Kernel correction to quantum defects and scattering phase shifts

Conventions. Hartree atomic units are used unless a unit is written. Orbitals are real. Orbital φ_i is the highest occupied Kohn–Sham (KS) orbital, it is doubly occupied, and the atom has a closed shell. Excitations are spin singlets. The subscript s marks KS quantities. For a transition i → a:
q_a(r) = φ_i(r) φ_a(r), ω_s,a = ε_a − ε_i,
K_ab = (q_a|f_Hxc|q_b) = ∫∫ q_a(r) f_Hxc(r,r′) q_b(r′) d³r d³r′, K_a = K_aa.
The kernel f_Hxc = 1/|r − r′| + δv_xc(r)/δn(r′) is adiabatic, that is, real, symmetric and independent of frequency. The ion left behind has charge z. A Rydberg level of quantum defect μ has ν = n − μ and energy −z²/(2ν²) relative to threshold. The phase shift δ_l is counted from the regular Coulomb wave of the same z and l, and it is defined modulo π.

PROBLEM 1. One pole

Keep a single transition in the KS response function. Find the shifted excitation energy.

Solution. Two spin channels contribute equally, so
χ_s(r,r′,ω) = 4 ω_s,a q_a(r) q_a(r′) / (ω² − ω_s,a²).
An excitation is a density change that sustains itself without an external field:
δn = χ_s f_Hxc δn.
The right side is proportional to q_a, hence δn ∝ q_a. Insertion gives
1 = 4 ω_s,a K_a / (ω² − ω_s,a²), or ω² = ω_s,a² + 4 ω_s,a K_a.
Expansion in K_a gives
ω = ω_s,a + 2K_a − 2K_a²/ω_s,a + …
To first order in the kernel the shift is therefore 2K_a = 2(q_a|f_Hxc|q_a).

PROBLEM 2. From a level shift to a quantum defect

A KS series obeys ω_s,n = I_s − z²/(2ν_s²), with I_s = −ε_HOMO and ν_s = n − μ_s. Each level moves by 2K_n, the shift of Problem 1 for the transition to level n. Find the change of the quantum defect.

Solution. At fixed n,
d/dμ [−z²/(2(n − μ)²)] = −z²/ν³.
A small change δμ moves the level by −z² δμ/ν³. Equating this with 2K_n gives
δμ_n = −2 ν_s³ K_n / z².
A positive matrix element raises the level and lowers the quantum defect.

The inversion can also be done without linearising. The new ν satisfies
1/ν² = 1/ν_s² − 4K_n/z²,
so that
δμ_n = ν_s − ν_s (1 − 4ν_s²K_n/z²)^(−1/2)
= −2ν_s³K_n/z² − 6ν_s⁵K_n²/z⁴ − …
If K_n falls as ν_s⁻³, the first term tends to a constant and the second falls as 1/ν_s. The linear form then gives the limit of the series. Problem 3 supplies this scaling.

PROBLEM 3. Scaling and threshold

Show that K_n ∝ ν⁻³ for high n. Find the coefficient and the position of the threshold.

Solution. Write φ_n = u_n(r)/r times a spherical harmonic. Because φ_i decays exponentially, q_n samples u_n at bounded r. As n → ∞ the energy in the radial equation tends to zero, and in that region
u_n → A_n u_0,
where u_0 is the regular solution at E = 0. Take continuum solutions normalised per unit energy:
u_E → √(2/(πk)) sin(phase), with k(r) the local momentum.
The same form with k = √(2z/r) normalises u_0.

The constant A_n follows from ∫ u_n² dr = 1. For high n the outer semiclassical region carries the norm. There sin² averages to 1/2, which gives
1 = A_n² (1/π) ∫ dr/k.
Bohr–Sommerfeld quantisation reads ∫ k dr = π(ν + constant). Its derivative with respect to E is
∫ dr/k = π dν/dE = π ν³/z².
Hence A_n² = z²/ν³. With K_0 the matrix element formed from φ_i and the energy-normalised u_0,
K_n → (z²/ν³) K_0.

The single-pole energies become
ω_n → I_s − z²/(2ν_s²) + 2z²K_0/ν_s³.
Both level terms vanish as n → ∞, so the threshold stays at I_s = −ε_HOMO. The quantum defect changes by a finite amount:
δμ_∞ = −2K_0.
The quadratic term of Problem 1 scales as ν⁻⁶. It adds a term proportional to ν⁻³ to δμ, and this vanishes at threshold.

PROBLEM 4. Crossing the threshold

Translate δμ_∞ into a phase shift at zero kinetic energy.

Solution. Seaton's theorem links the two sides of the threshold for an electron that moves in −z/r outside a short-range core:
δ_l(0) = π μ_l.
The theorem applies to the KS series and to the kernel-corrected series. Subtraction gives
δ_l(0) = δ_l,s(0) + π δμ_∞ = δ_l,s(0) − 2π K_0.
The factor ν³ has disappeared into the energy normalisation of the orbital.

PROBLEM 5. Above threshold

Derive the phase shift at kinetic energy E > 0, to first order in the kernel. Take an l for which no orbital is occupied.

Solution. Keep the forward part of the response. The occupied orbital acquires an admixture ψ, and both spins together give the density amplitude 2φ_iψ. The induced potential is f_Hxc acting on this amplitude. The first-order Schrödinger equation is then
(h_s + W) ψ = (ε_i + ω) ψ,
(Wψ)(r) = 2 φ_i(r) ∫ f_Hxc(r,r′) φ_i(r′) ψ(r′) d³r′.
The kernel acts as a nonlocal potential whose range is set by φ_i. Its diagonal element is ⟨φ_E|W|φ_E⟩ = 2K_E, with E = ω − I_s. The backward part couples to ψ and returns through the kernel a second time, so it enters at second order.

Let u_s and w be the energy-normalised radial solutions without and with W. Multiply each radial equation by the other solution, subtract, and integrate:
½ [u_s w′ − u_s′ w] at r → ∞ = ⟨u_s|W|w⟩.
At large r both functions have amplitude √(2/(πk)), and their phases differ by δ_l − δ_l,s. The left side equals (1/π) sin(δ_l,s − δ_l), so
sin(δ_l − δ_l,s) = −π ⟨u_s|W|w⟩.
To first order w is replaced by u_s and the sine by its argument:
δ_l(E) = δ_l,s(E) − 2π (q_E|f_Hxc|q_E).
At E → 0 this is the result of Problem 4.

Check of factor and sign. Take z = 0, l = 0 and the radial operator W(r,r′) = γ δ(r − a) δ(r′ − a). The slope of w jumps by 2γ w(a) at r = a, and matching gives
k cot(ka + δ) = k cot(ka) + 2γ.
Its expansion is δ = −2γ sin²(ka)/k + … The general formula gives −π γ u_s(a)² with u_s(a)² = (2/(πk)) sin²(ka), which is the same value.

PROBLEM 6. The matrix element for s → p

Two valence electrons share an s orbital. Treat exchange by the two-electron functional and omit correlation. Reduce 2K_a to a radial integral and find its sign.

Solution. For two electrons of opposite spin in one orbital, exchange cancels half the Hartree energy: E_x = −U/2, with U = ½ ∫∫ n(r) n(r′)/|r − r′| d³r d³r′. Two functional derivatives give f_x = −½/|r − r′|, hence
f_Hx = 1/(2|r − r′|) and 2K_a = (q_a|1/|r − r′||q_a).

Let φ_i = (u_i/r) Y_00, φ_a = (u_a/r) Y_1m and F(r) = u_i(r) u_a(r). In the multipole expansion the l = 1 term survives. Its angular factor is (4π/3) · 1/(4π) = 1/3, so
2K_a = (1/3) ∫∫ F(r) F(r′) r_< / r_>² dr dr′.
The two orderings of r and r′ contribute equally. With r′ = rt in the inner region,
2K_a = (2/3) ∫₀^∞ dr F(r) ∫₀¹ dt t F(rt).

For the sign define G(r) = ∫₀^r r′F(r′) dr′, so that F = G′/r. Then
2K_a = (2/3) ∫₀^∞ G G′/r³ dr = ∫₀^∞ G²/r⁴ dr > 0.
The boundary terms vanish: G grows faster than r^(3/2) at the origin and stays bounded at infinity. For this kernel the singlet s → p series has a lowered quantum defect and a lowered phase shift.

PROBLEM 7. A model of the Zn 4s → np series

Represent the KS orbitals of the series by a solvable model, and find its quantum defects, threshold function and KS phase shift.

Solution. The model has two 4s valence electrons outside a frozen core, so z = 1 for the excited electron. Its radial potential, including the centrifugal part, is
V_l(r) = −1/r + λ_l(λ_l + 1)/(2r²).
The number λ_l carries the effect of the core. The solutions are pseudo-orbitals without the inner core nodes, and all p pseudo-orbitals are empty. Two parameters define the model: an assumed effective quantum number ν_i = 1.2 for 4s and an assumed KS quantum defect μ_s = 2.25 for np.

The nodeless 4s function is
u_i = N_i r^ν_i exp(−r/ν_i), N_i² = (2/ν_i)^(2ν_i+1) / Γ(2ν_i + 1).
Its energy gives the model threshold I_s = 1/(2ν_i²), which is 9.45 eV.

The p functions with n_r = n − 4 nodes have ν = n_r + λ + 1. Comparison with ν = n − μ_s gives λ = 3 − μ_s = 0.750. With x = 2r/ν,
u_n = N_n exp(−x/2) x^(λ+1) L_{n_r}^{(2λ+1)}(x),
N_n² = n_r! / [ν² Γ(n_r + 2λ + 2)].

At E = 0 the regular energy-normalised solution is
u_0 = √(2r) J_{2λ+1}(√(8r)).
The prefactor follows from the large-argument form of J, which must have amplitude √(2/(πk)) with k = √(2/r). Here 2λ + 1 = 2.5, and
J_{2λ+1}(y) = √(2/(πy)) [(3/y² − 1) sin y − 3 cos y / y].

Check of δμ on a local perturbation β/r². It changes λ(λ + 1) by 2β, so to first order μ changes by −2β/(2λ + 1). The rule of Problem 2, with 2K_n replaced by ⟨β/r²⟩ = β/[ν³(λ + ½)], gives the same change.

The KS phase shift follows when l = 1 is replaced by λ in the Coulomb phase:
δ_s(k) = π(1 − λ)/2 + arg Γ(λ + 1 − i/k) − arg Γ(2 − i/k).
For k → 0 the ratio of the gamma functions tends to (−i/k)^(λ−1), with argument π(1 − λ)/2. Thus
δ_s(0) = π(1 − λ) = πμ_s − 2π.
This agrees with Seaton's relation modulo π and confirms it for the 1/r² core term. The 2π comes from the two nodes that the pseudo-orbitals lack. Below, 2π is added so that δ_s(0) = πμ_s.

PROBLEM 8. Application to Zn 4s → np

Apply the kernel of Problem 6 to the model of Problem 7. Find the shifts along the series, the limiting quantum defect and the threshold phase shift.

Solution. For each n insert F = u_i u_n into the radial integral. The column "linear" is 2ν_s³K_n. The column "inverted" uses the closed formula of Problem 2. Both give −δμ_n.

n | ν_s | ω_s (eV) | 2K_n (meV) | linear | inverted
4 | 1.75 | 5.01 | 1220 | 0.240 | 0.304
5 | 2.75 | 7.65 | 203 | 0.155 | 0.169
6 | 3.75 | 8.48 | 71.9 | 0.139 | 0.148
8 | 5.75 | 9.04 | 18.7 | 0.130 | 0.135
20 | 17.75 | 9.41 | 0.609 | 0.125 | 0.126

The energy shifts fall along the listed levels, and the series still converges to I_s = 9.45 eV. The linear values also fall, towards a nonzero limit.

That limit follows from the continuum side. With F = u_i u_0 the same integral gives
2K_0 = 0.125.
The bound level n = 20 gives 0.125. The two routes use different orbitals and different normalisations, joined by A_n² = 1/ν³.

Bound and threshold orbitals are compared through the products that enter the radial integral, u_i u_n divided by A_n = ν_s^(−3/2) and u_i u_0, for ν_i = 1.2 and μ_s = 2.25. The curve for n = 20 nearly coincides with the threshold curve. For n = 4 the product stays positive and extends further out, while the other curves change sign.

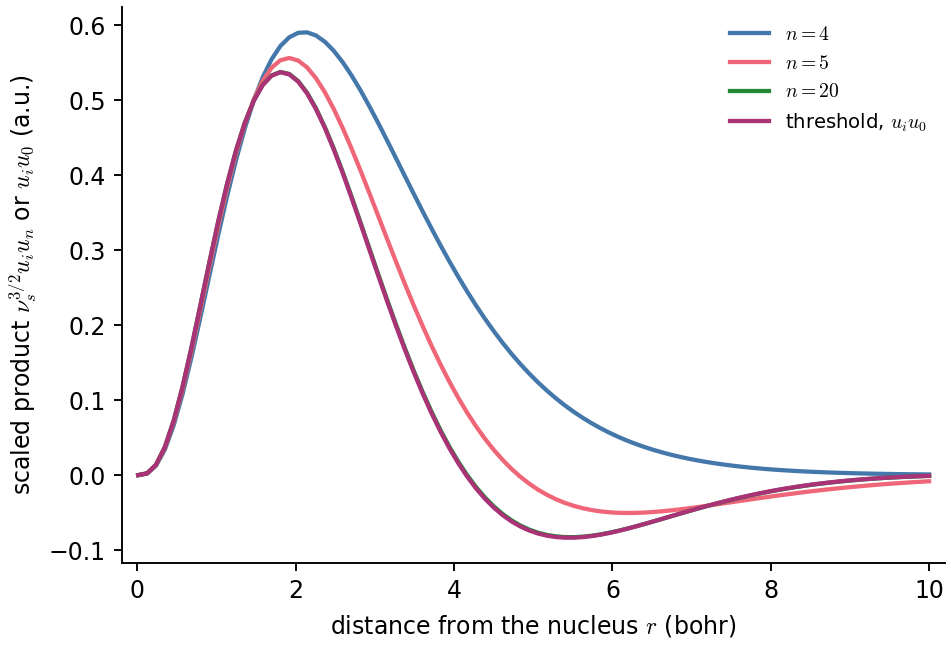

Quantum defect at the series limit:
μ = μ_s − 2K_0 = 2.25 − 0.125 = 2.13.

Phase shift at threshold:
δ_s(0) = πμ_s = 7.07 rad,
δ(0) − δ_s(0) = −2πK_0 = −0.391 rad,
δ(0) = 6.68 rad.

These numbers belong to the model with the assumed ν_i and μ_s, the two-electron exchange kernel and first order in that kernel. Within these premises one matrix element fixes both sides of the threshold: divided by the level spacing it shifts the quantum defect, and with an energy-normalised orbital it shifts the phase,
δμ_n = −2ν_s³(q_n|f_Hxc|q_n)/z², δ_l = δ_l,s − 2π(q_E|f_Hxc|q_E).